\section*{Question: What is the angular distribution of ions that cross a collisionless sheath?}

I am opening a carbon hard mask with O$_2^+$ ions. They reach the wafer with a normal energy of 300~eV, and I take their transverse temperature to be 0.04~eV in energy units. The sheath is to be treated as collisionless. I would like to know how the arrival angles are distributed, starting from the velocity distribution at the sheath edge.

My own attempts leave me with two puzzles:
\begin{itemize}
\item One calculation gives $T_i/E$ for the mean squared tangent of the angle, another gives $T_i/(2E)$. Which one belongs to the angle from the wafer normal?
\item One of my curves is zero at normal incidence, and the other has its maximum there. Can both describe the same ions?
\end{itemize}

The holes in the mask have a diameter of 50~nm and are 1500~nm deep. What fraction of the ions that enter at the centre of a hole reach its bottom without touching the wall?

\section*{Answer}

Let $\theta$ be the angle between an ion's velocity and the wafer normal. The fraction of ions that arrive within the angle $\theta$ is
\begin{equation}
P(\theta)=1-\exp\!\left(-\frac{E}{T_i}\tan^2\theta\right).
\label{eq:main}
\end{equation}
The mean of $\tan^2\theta$ is $T_i/E$. The value $T_i/(2E)$ belongs to the angle projected onto one vertical plane. Your two curves are compatible: one counts ions per unit angle, the other per unit solid angle. The derivation follows.

\subsection*{Premises and conventions}

The $z$ axis points along the wafer normal, from the plasma towards the wafer. The sheath edge is at $z=0$ and the wafer surface at $z=s$. The ion has mass $M$ and charge $q>0$. The temperature $T_i$ is an energy, so it stands for Boltzmann's constant times the absolute temperature. The premises are:
\begin{enumerate}
\item The sheath is static, planar and laterally unlimited. Its potential $\phi(z)$ depends on $z$ alone and falls steadily towards the wafer.
\item The electric force is the only force on an ion, and ions do not collide in the sheath.
\item All ions enter the sheath with the same normal velocity $v_0>0$. Their density $n_0$ at the edge is the same everywhere along the edge.
\item The transverse velocities at the edge are Maxwellian with temperature $T_i$ and have zero mean:
\begin{equation}
g(v_x,v_y)=\frac{M}{2\pi T_i}\exp\!\left(-\frac{M(v_x^2+v_y^2)}{2T_i}\right).
\label{eq:maxwell}
\end{equation}
\end{enumerate}
The function $g$ is normalised to one over the whole $(v_x,v_y)$ plane.

\subsection*{Step 1: the transverse velocity is conserved}

By premise 2, the equation of motion parallel to the wafer is
\begin{equation}
M\frac{dv_x}{dt}=-q\frac{\partial\phi}{\partial x}=0,
\qquad
M\frac{dv_y}{dt}=-q\frac{\partial\phi}{\partial y}=0 .
\end{equation}
Both derivatives vanish because $\phi$ depends on $z$ alone. Each ion therefore lands with the values of $v_x$ and $v_y$ that it had at the sheath edge.

\subsection*{Step 2: all ions land with one normal energy}

Multiply the equation of motion along $z$ by $v_z$ and integrate over time from entry to landing. With the voltage drop $V_s=\phi(0)-\phi(s)>0$ this gives
\begin{equation}
E\equiv\frac{1}{2}Mv_z^2=\frac{1}{2}Mv_0^2+qV_s ,
\label{eq:normal}
\end{equation}
where $v_z$ is the normal velocity at the wafer. The right-hand side is the same for every ion, so $E$ is too. Note the convention: $E$ is the energy of the normal motion alone. The total kinetic energy at the wafer is $E+E_\perp$, with the transverse energy
\begin{equation}
E_\perp=\frac{1}{2}M(v_x^2+v_y^2).
\end{equation}

\subsection*{Step 3: counting arrivals instead of ions in a volume}

The distribution $g$ describes the ions present in a volume at the sheath edge. The wafer receives a flux, so the two ways of counting have to be compared.

The number of ions that cross unit area of the edge in unit time, with transverse velocity in the element $dv_x\,dv_y$, is
\begin{equation}
d\Gamma=n_0v_0\,g(v_x,v_y)\,dv_x\,dv_y .
\end{equation}
Integrating over all transverse velocities gives the total flux $\Gamma=n_0v_0$. The fraction of crossing ions in the element is thus
\begin{equation}
\frac{d\Gamma}{\Gamma}=g(v_x,v_y)\,dv_x\,dv_y .
\label{eq:fraction}
\end{equation}
The factor $v_0$ cancels because it is common to all ions.

The same fraction holds at each point of the wafer. The motion along $z$ is identical for all ions, so they share one transit time $\tau$. An ion that lands at $(x,y)$ entered at $(x-v_x\tau,\;y-v_y\tau)$. Since $n_0$, $v_0$ and $g$ do not vary along the edge, this shift does not change the number of arrivals in any velocity element. Equation~\eqref{eq:fraction} therefore describes the ions as they land.

\subsection*{Step 4: the transverse energy is exponentially distributed}

Introduce polar coordinates in the plane of transverse velocities, with $v_\perp=\sqrt{v_x^2+v_y^2}$. The area element becomes $v_\perp\,dv_\perp\,d\varphi$. The fraction of ions whose transverse speed is at most $u$ is
\begin{equation}
\int_0^{2\pi}\!d\varphi\int_0^u\frac{M}{2\pi T_i}
\exp\!\left(-\frac{Mv_\perp^2}{2T_i}\right)v_\perp\,dv_\perp
=\int_0^u\frac{Mv_\perp}{T_i}
\exp\!\left(-\frac{Mv_\perp^2}{2T_i}\right)dv_\perp .
\end{equation}
Substitute $\varepsilon=Mv_\perp^2/2$, so that $d\varepsilon=Mv_\perp\,dv_\perp$. The integral becomes
\begin{equation}
\int_0^{Mu^2/2}\frac{1}{T_i}\,e^{-\varepsilon/T_i}\,d\varepsilon
=1-\exp\!\left(-\frac{Mu^2}{2T_i}\right).
\label{eq:speed}
\end{equation}
The probability that $E_\perp$ is at most $\varepsilon$ is therefore $1-e^{-\varepsilon/T_i}$.

\subsection*{Step 5: from transverse energy to angle}

The velocity at the wafer has the component $v_z>0$ along the normal and the component $v_\perp$ parallel to the surface. Hence
\begin{equation}
\tan\theta=\frac{v_\perp}{v_z},
\qquad
\tan^2\theta=\frac{Mv_\perp^2/2}{Mv_z^2/2}=\frac{E_\perp}{E},
\qquad 0\le\theta<\frac{\pi}{2}.
\label{eq:tan}
\end{equation}
The tangent appears here, and not the sine, because $E$ is the normal energy and not the total energy.

On this interval $\tan^2\theta$ increases with $\theta$. An ion thus arrives within the angle $\theta$ if and only if its transverse energy is at most $E\tan^2\theta$. Setting $\varepsilon=E\tan^2\theta$ in the result of Step 4 gives
\begin{equation}
P(\theta)=1-\exp\!\left(-\frac{E}{T_i}\tan^2\theta\right),
\end{equation}
which is Eq.~\eqref{eq:main}. It vanishes at $\theta=0$ and tends to one as $\theta\to\pi/2$, as a cumulative probability must. The ion mass has cancelled: the distribution depends on the single ratio
\begin{equation}
\beta=\frac{E}{T_i}.
\end{equation}

\subsection*{Step 6: mean, median and other quantiles}

Write $S=\tan^2\theta$. By Eq.~\eqref{eq:main} the probability that $S$ is at most $\sigma$ is $1-e^{-\beta\sigma}$, so its probability density is $\beta e^{-\beta\sigma}$ for $\sigma\ge0$. Integration by parts gives the mean:
\begin{equation}
\langle\tan^2\theta\rangle
=\int_0^\infty\sigma\,\beta e^{-\beta\sigma}\,d\sigma
=\left[-\sigma e^{-\beta\sigma}\right]_0^\infty
+\int_0^\infty e^{-\beta\sigma}\,d\sigma
=\frac{1}{\beta}=\frac{T_i}{E}.
\label{eq:mean}
\end{equation}
The bracket vanishes at both limits.

The angle $\theta_p$ within which a fraction $p$ of the ions arrives follows from $P(\theta_p)=p$. Solving for the tangent gives
\begin{equation}
\tan^2\theta_p=\frac{T_i}{E}\ln\frac{1}{1-p}.
\label{eq:quantile}
\end{equation}
For the median, $p=1/2$ and
\begin{equation}
\tan^2\theta_{1/2}=\frac{T_i}{E}\ln2 .
\label{eq:median}
\end{equation}
Since $\ln2<1$, the median of $\tan^2\theta$ is smaller than its mean.

\subsection*{Step 7: where the factor of two comes from}

Now project the velocity onto the $xz$ plane. The projected angle $\theta_x$ obeys $\tan\theta_x=v_x/v_z$. Integrating Eq.~\eqref{eq:maxwell} over $v_y$ leaves a Gaussian in $v_x$ with variance $T_i/M$. Equation~\eqref{eq:normal} gives $v_z^2=2E/M$. Therefore
\begin{equation}
\langle\tan^2\theta_x\rangle
=\frac{\langle v_x^2\rangle}{v_z^2}
=\frac{T_i/M}{2E/M}
=\frac{T_i}{2E}.
\label{eq:plane}
\end{equation}
The $yz$ plane gives the same value by symmetry. Because $v_\perp^2=v_x^2+v_y^2$, the two projections satisfy
\begin{equation}
\tan^2\theta=\tan^2\theta_x+\tan^2\theta_y ,
\end{equation}
and their means add up to $T_i/E$, in agreement with Eq.~\eqref{eq:mean}. This settles your first puzzle: $T_i/E$ belongs to the angle from the normal, and $T_i/(2E)$ to its projection onto one plane.

\subsection*{Step 8: why one curve vanishes at normal incidence}

With $\theta$ in radians, the density per unit angle is the derivative of $P$:
\begin{equation}
p(\theta)=\frac{dP}{d\theta}
=\frac{2\beta\tan\theta}{\cos^2\theta}\,e^{-\beta\tan^2\theta}.
\label{eq:pangle}
\end{equation}
It is zero at $\theta=0$. To find its maximum, differentiate $\ln p$, multiply by $\tan\theta$ and write $t=\tan^2\theta$. The condition for a stationary point is
\begin{equation}
1+3t-2\beta t(1+t)=0 .
\label{eq:stationary}
\end{equation}
This is a quadratic equation whose roots have the product $-1/(2\beta)$, so exactly one root is positive:
\begin{equation}
t_{\max}=\frac{2}{2\beta-3+\sqrt{4\beta^2-4\beta+9}} .
\label{eq:mode}
\end{equation}
The left-hand side of Eq.~\eqref{eq:stationary} is positive below this root and negative above it. The density $p$ thus rises up to $\tan^2\theta=t_{\max}$ and falls beyond it.

The directions between $\theta$ and $\theta+d\theta$ fill the solid angle $d\Omega=2\pi\sin\theta\,d\theta$. The density per unit solid angle is therefore
\begin{equation}
D(\theta)=\frac{p(\theta)}{2\pi\sin\theta}
=\frac{\beta}{\pi\cos^3\theta}\,e^{-\beta\tan^2\theta},
\label{eq:solid}
\end{equation}
where the value at $\theta=0$ is the limit $\beta/\pi$. Its logarithmic derivative is
\begin{equation}
\frac{d\ln D}{d\theta}
=\tan\theta\left(3-\frac{2\beta}{\cos^2\theta}\right).
\label{eq:slope}
\end{equation}
For $\beta>3/2$ this is negative at every angle between $0$ and $\pi/2$, so $D$ has its maximum at normal incidence. Both curves describe the same ions. The first vanishes at $\theta=0$ because the ring of directions at angle $\theta$ shrinks to zero solid angle there.

The density per unit angle $p$ starts from zero at normal incidence and peaks at 0.468 degrees, whereas the density per unit solid angle $D$ starts from its maximum and only falls. Both are plotted against $\theta$ for $E=$ 300~eV and $T_i=$ 0.04~eV, each divided by its own maximum.

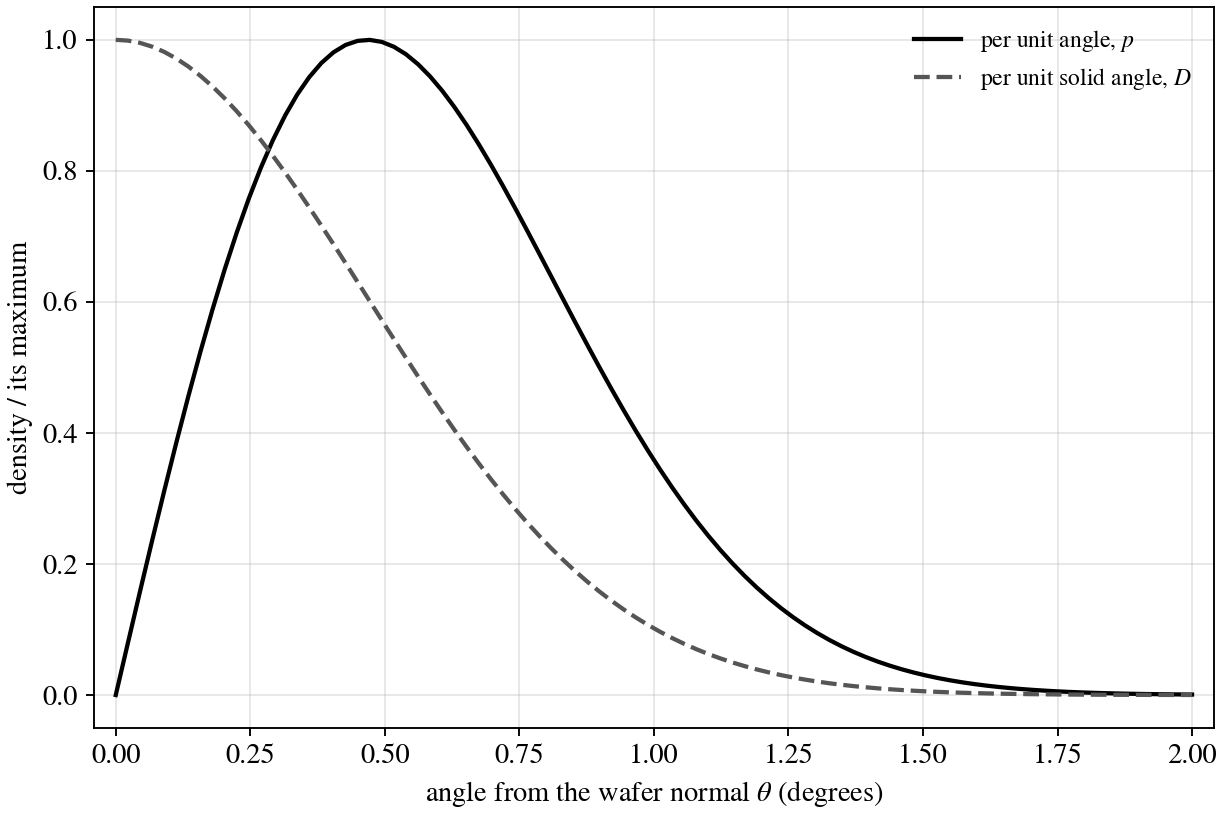

\subsection*{Step 9: ions entering at the centre of a hole}

Consider a round hole with a vertical wall, radius $a$ and depth $d$. Assume that no force and no collision acts on an ion inside it, so that the ion flies straight. An ion that enters on the axis needs the time $d/v_z$ to reach the depth $d$. In this time it moves sideways by $v_\perp d/v_z=d\tan\theta$. It reaches the bottom without touching the wall if $d\tan\theta<a$. By Eq.~\eqref{eq:main} the fraction of such ions is
\begin{equation}
P_{\rm hole}=1-\exp\!\left(-\frac{E}{T_i}\frac{a^2}{d^2}\right).
\label{eq:hole}
\end{equation}
Solving for the energy gives the normal energy at which a chosen fraction $P_{\rm hole}$ reaches the bottom:
\begin{equation}
E=T_i\,\frac{d^2}{a^2}\,\ln\frac{1}{1-P_{\rm hole}} .
\label{eq:energy}
\end{equation}

\subsection*{Numerical illustration: your hard-mask opening}

For O$_2^+$ with $E=$ 300~eV and $T_i=$ 0.04~eV the ratio is $\beta=$ 7500. The mean of $\tan^2\theta$ is 0.0001333, and its median is 0.0000924. The corresponding angles, each obtained as the arctangent of the square root of the listed expression, are:

\begin{center}
\begin{tabular}{lll}
Quantity & Squared tangent & Angle (degrees) \\
\hline
Maximum of $p(\theta)$ & $t_{\max}$ & 0.468 \\
Median & $(T_i/E)\ln2$ & 0.551 \\
Root-mean-square tangent & $T_i/E$ & 0.662 \\
Limit for $9/10$ of the ions & $(T_i/E)\ln10$ & 1.00 \\
\end{tabular}
\end{center}

Your holes have $a=$ 25~nm and $d=$ 1500~nm. An ion entering on the axis clears the wall if its angle is below 0.955 degrees. Equation~\eqref{eq:hole} gives the fraction 0.875 for the ions that reach the bottom directly, and the remaining fraction 0.125 strikes the wall first. To bring $9/10$ of the ions entering on the axis directly to the bottom at the same $T_i$, Eq.~\eqref{eq:energy} requires a normal energy of 332~eV.